A nanowire transistor carries electrons through one spin-degenerate mode without scattering. The source fills states up to an energy $\eta$ above the barrier top, and the drain level lies below the top. The gate overdrive $u$ pushes the barrier down, while the electrons on it, $n(\eta)$ per length, push it back up through the capacitance per length $C$. With $e=1$,

$$\eta = u - \frac{n(\eta)}{C}.$$

One way to solve this is a loop: assume $\eta$, compute the charge, obtain a new $\eta$, repeat.

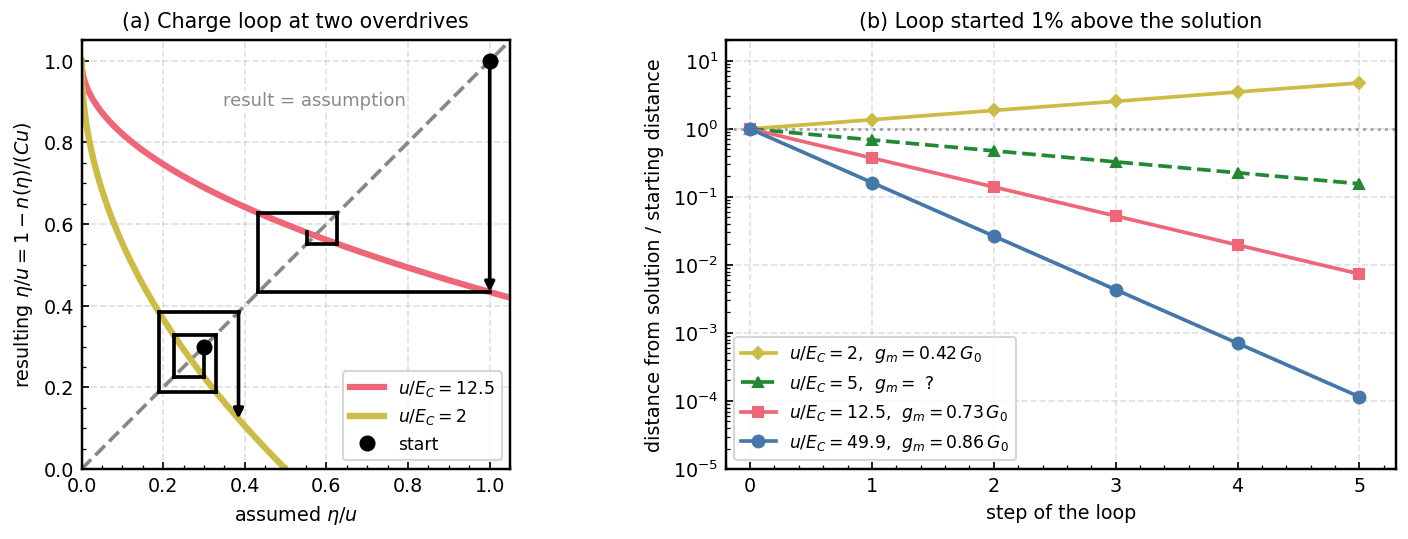

**The crossing.** In (a), a solution lies where a coloured curve meets the grey diagonal. For a parabolic band at zero temperature, $n\propto\sqrt{\eta}$, and the energy $E_C$ is defined by $n/C = 2\sqrt{E_C\,\eta}$. More assumed filling means more charge and a higher barrier, so the curves fall. The loop therefore lands on alternate sides of the crossing, and its path winds around it.

**The steepness.** Close to the crossing, only the tangent matters. An error $\delta$ in the assumed $\eta$ returns as $-r\delta$, with

$$r=\frac{1}{C}\frac{dn}{d\eta}.$$

Compare each curve with the diagonal where they meet. The salmon curve is the less steep of the two, so $r<1$ and its path closes in. The yellow curve is steeper, so $r>1$ and its path opens out. In (b), repeated multiplication by $r$ gives nearly straight lines on the logarithmic axis.

**The same $r$ in the current.** Now raise the gate slightly. The charge responds to the actual change in $\eta$, so $\delta\eta=\delta u-r\,\delta\eta$, or $\delta\eta=\delta u/(1+r)$. Each energy slice carries the same current, because velocity cancels against the density of states. Hence $I=G_0\eta$ with $G_0=2e^2/h$, and the transconductance is

$$g_m=\frac{dI}{du}=\frac{G_0}{1+r}.$$

This holds in a mean-field model with the barrier top fixed in position.

The lines in (b) thus measure a conductance. The salmon line ends near $7\times10^{-3}$ after five steps, so $r\approx(0.007)^{1/5}\approx0.37$ and $g_m\approx G_0/1.37\approx0.73\,G_0$, as its label says.

The dotted line, $r=1$, corresponds to $g_m=G_0/2$. Below that value this plain loop runs away, although the transistor has a perfectly good solution. Iterating the response gives $1-r+r^2-\dots$, which has a finite sum only for $r<1$; the device obeys $1/(1+r)$ on either side.

**A new case.** The green line has no conductance in its label. Read its height at step 5, take the fifth root and insert it in $G_0/(1+r)$. You can check your result against the exact solution of the model,

$$\frac{g_m}{G_0}=1-\frac{1}{\sqrt{1+u/E_C}},$$

at $u/E_C=5$. The same formula places the change from closing to opening paths at $u/E_C=3$, between the green and yellow cases.